# Peltier, Thomson and Joule heat in a lined via

Dear colleague,

Your copper line with a tantalum-lined via releases the total heat $IV$ when it runs steadily between two terminals of the same metal at the same temperature and emits no light. The Peltier and Thomson heats are already inside this product: together they equal the current times the Seebeck part of the voltage. The five problems below prove this and then apply it to a model of your via.

**Conventions.** The coordinate $x$ runs along the conductor from $0$ to $L$, and the current $I>0$ flows towards larger $x$. The cross-section is $A$, the resistivity $\rho$, the thermal conductivity $\kappa$, the Seebeck coefficient $S$ and the temperature $T$. The potential $\phi$ is the electrochemical potential of the electrons divided by their charge $-e$, so a voltmeter reads differences of $\phi$. A prime means $d/dx$ along the conductor. Heat released counts as positive.

**Premises.** The state is steady, there is no magnetic field, and $T$ is continuous across interfaces. Linear transport holds, with the Kelvin relation $\Pi=ST$ for the Peltier coefficient:

$$-\phi'=\frac{\rho I}{A}+S\,T',\qquad \dot Q_x=I\,S\,T-\kappa A\,T'.$$

Here $\dot Q_x$ is the heat current along $x$. The total energy current is $\dot Q_x+I\phi$. Energy leaves through the sides as heat alone, at a rate $g(x)$ per length.

## Problem 1: the local heat source

*Find the heat $h(x)$ per length that conduction and side loss must carry away.*

**Solution.** Energy conservation in the steady state reads

$$\left(I\phi+I\,S\,T-\kappa A\,T'\right)'=-g.$$

The heat carried away per length is $h=(-\kappa A\,T')'+g$. The balance therefore gives

$$h=-I\phi'-I\,(ST)'.$$

Insert the expression for $-\phi'$:

$$h=\frac{\rho I^2}{A}+I\,S\,T'-I\,S\,T'-I\,T\,S'=\frac{\rho I^2}{A}-I\,T\,S'.$$

The first term is the Joule heat. The second holds all the thermoelectric heat.

## Problem 2: Thomson heat and Peltier heat

*Split the term $-I\,T\,S'$ into a part from the temperature gradient and a part from the change of material. Find the heat released at an interface.*

**Solution.** Write $S=S(T,x)$, where the explicit $x$ stands for the material. The chain rule gives

$$-I\,T\,S'=-I\,\tau\,T'-I\,T\left.\frac{\partial S}{\partial x}\right|_T,\qquad \tau=T\left.\frac{\partial S}{\partial T}\right|_x .$$

The first part is the Thomson heat, with Thomson coefficient $\tau$. The second is the Peltier heat.

Treat an interface at temperature $T_i$ as a layer of width $d$ in which $S$ goes from $S_\text{before}$ to $S_\text{after}$. As $d\to0$, the continuous temperature tends to $T_i$ throughout the layer and leaves the integral as a factor:

$$P_i=-I\,T_i\,(S_\text{after}-S_\text{before}).$$

A contact resistance $R_c$ in the same layer adds $I^2R_c$ to the Joule heat.

## Problem 3: the sum over the device

*Add up all the heat between the terminals and compare it with $IV$, where $V=\phi(0)-\phi(L)$.*

**Solution.** Let $R$ be the total resistance, contacts included. Integrating $-\phi'$ gives

$$V=IR+V_S,\qquad V_S=\int_0^L S\,T'\,dx .$$

The Peltier and Thomson heats together are, after integration by parts,

$$W=-I\int_0^L T\,S'\,dx=-I\,\big[TS\big]_0^L+I\,V_S .$$

The interfaces are included here as the thin layers of Problem 2. Both terminals have the same temperature $T_0$ and the same metal, hence the same $S$, and the bracket vanishes:

$$W=I\,V_S,\qquad Q=\int_0^L h\,dx=I^2R+I\,V_S=IV .$$

By the definition of $h$, this $Q$ is the net heat conducted out through the terminals plus the heat lost through the sides. Adding Peltier or Thomson heat to $IV$ would count it twice.

The bracket also shows why the terminals must match. With different terminal metals at the common temperature $T_0$, the released heat is $Q=IV+I\,T_0\,[S(0)-S(L)]$.

## Problem 4: line, liner, line

*The current passes from line metal $a$ through a liner $b$ and back into metal $a$. The interfaces are at $T_1$ (entry into the liner) and $T_2$ (exit), and the terminals are at $T_0$. When does $W$ vanish? Evaluate the separate heats for $S_a=\alpha T$ and $S_b=\beta T$.*

**Solution.** Within one metal $S$ depends on $T$ alone, so $\int S\,dT$ depends on the end temperatures alone. The three pieces give

$$V_S=\int_{T_0}^{T_1}S_a\,dT+\int_{T_1}^{T_2}S_b\,dT+\int_{T_2}^{T_0}S_a\,dT=\int_{T_2}^{T_1}(S_a-S_b)\,dT .$$

If the two interfaces have equal temperatures, $V_S=0$. The Peltier and Thomson heats then sum to zero, whatever the peak temperature elsewhere in the line.

For the linear laws, Problem 2 gives the interface heats

$$P_1=I(\alpha-\beta)\,T_1^2,\qquad P_2=-I(\alpha-\beta)\,T_2^2 .$$

The Thomson coefficients are $\alpha T$ and $\beta T$. The Thomson heats of the entry line, the liner and the exit line are

$$-\frac{I\alpha}{2}(T_1^2-T_0^2),\qquad -\frac{I\beta}{2}(T_2^2-T_1^2),\qquad -\frac{I\alpha}{2}(T_0^2-T_2^2).$$

Their sum is $-\tfrac12 I(\alpha-\beta)(T_1^2-T_2^2)$, which is minus one half of $P_1+P_2$. Therefore

$$W=\frac{I}{2}(\alpha-\beta)\,(T_1^2-T_2^2)=I\,V_S .$$

In this model, leaving out the Thomson heat would double the thermoelectric contribution to the total.

## Problem 5: the copper line with its tantalum-lined via

*Model the via as a series path: copper, the tantalum liner on the via floor, copper. All the current crosses the liner. The current is 0.5 mA, the terminals are at 300 K, and the liner interfaces are at 330 K on entry and 329.8 K on exit. Find each heat and the total.*

**Solution.** The model needs three assumed parameters: a total resistance of 50 Ω, $\alpha=$ 6 × 10⁻⁹ V/K² for the line and $\beta=$ -1 × 10⁻⁸ V/K² for the liner. The numbers below are therefore results of the model, not measured properties of copper or tantalum. Problem 4 gives:

| Contribution | Heat released (µW) |
|---|---|
| Joule heat, $I^2R$ | 12.50000 |
| Peltier heat, entry into liner | 0.87120 |
| Peltier heat, exit from liner | -0.87014 |
| Thomson heat, entry line | -0.02835 |
| Thomson heat, liner | -0.00033 |
| Thomson heat, exit line | 0.02815 |
| **Total** | **12.50053** |

The entry interface is heated and the exit interface is cooled. The five thermoelectric entries add up to 0.00053 µW, less than a thousandth of the heat at the entry interface.

All three curves cross zero where the exit interface is as warm as the entry interface. They show the summed Peltier heat, the summed Thomson heat and their total $W$ as $T_2$ varies, with the current held at 0.5 mA, the entry interface at 330 K, the terminals at 300 K, and $\alpha$ and $\beta$ as above. On either side of the crossing the Thomson heat cancels half of the Peltier heat.

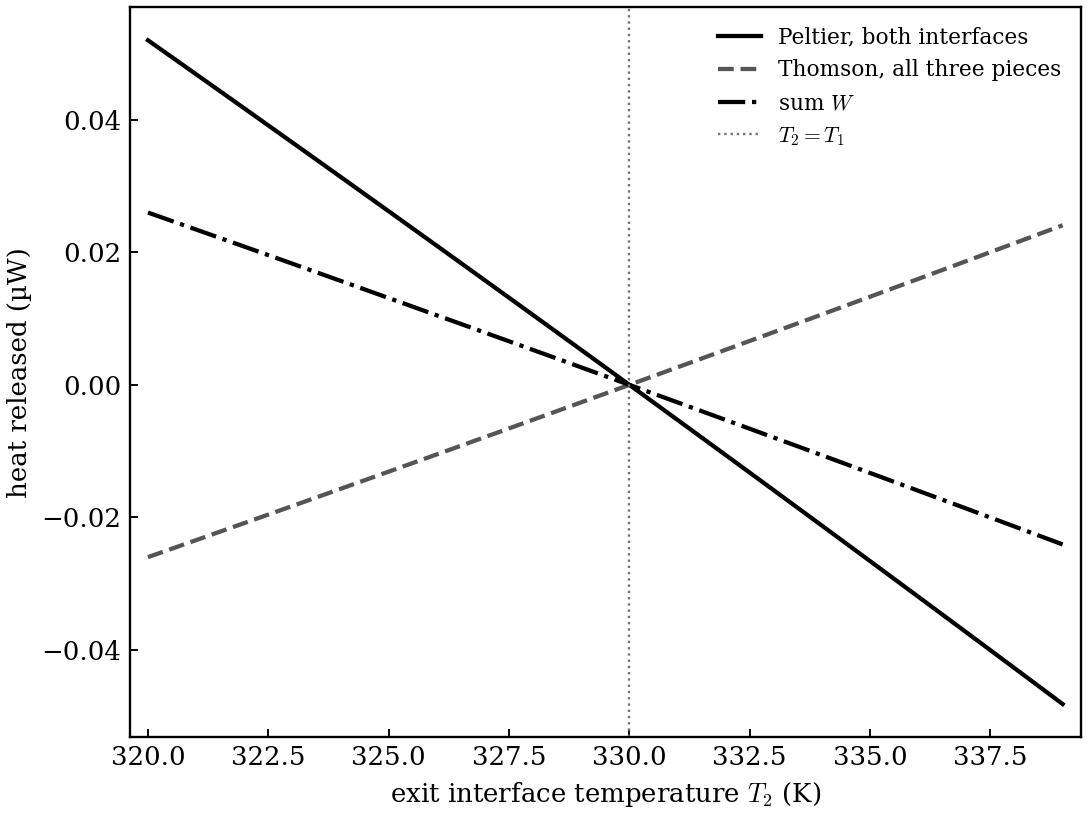

Now take the electrical side. The Seebeck part of the voltage is 0.00106 mV, so the terminal voltage is

$V=IR+V_S=$ 25.00106 mV.

Multiplied by the current, this gives $IV=$ 12.50053 µW, the total of the table. For the total heat of the via structure you thus need the current and the terminal voltage. 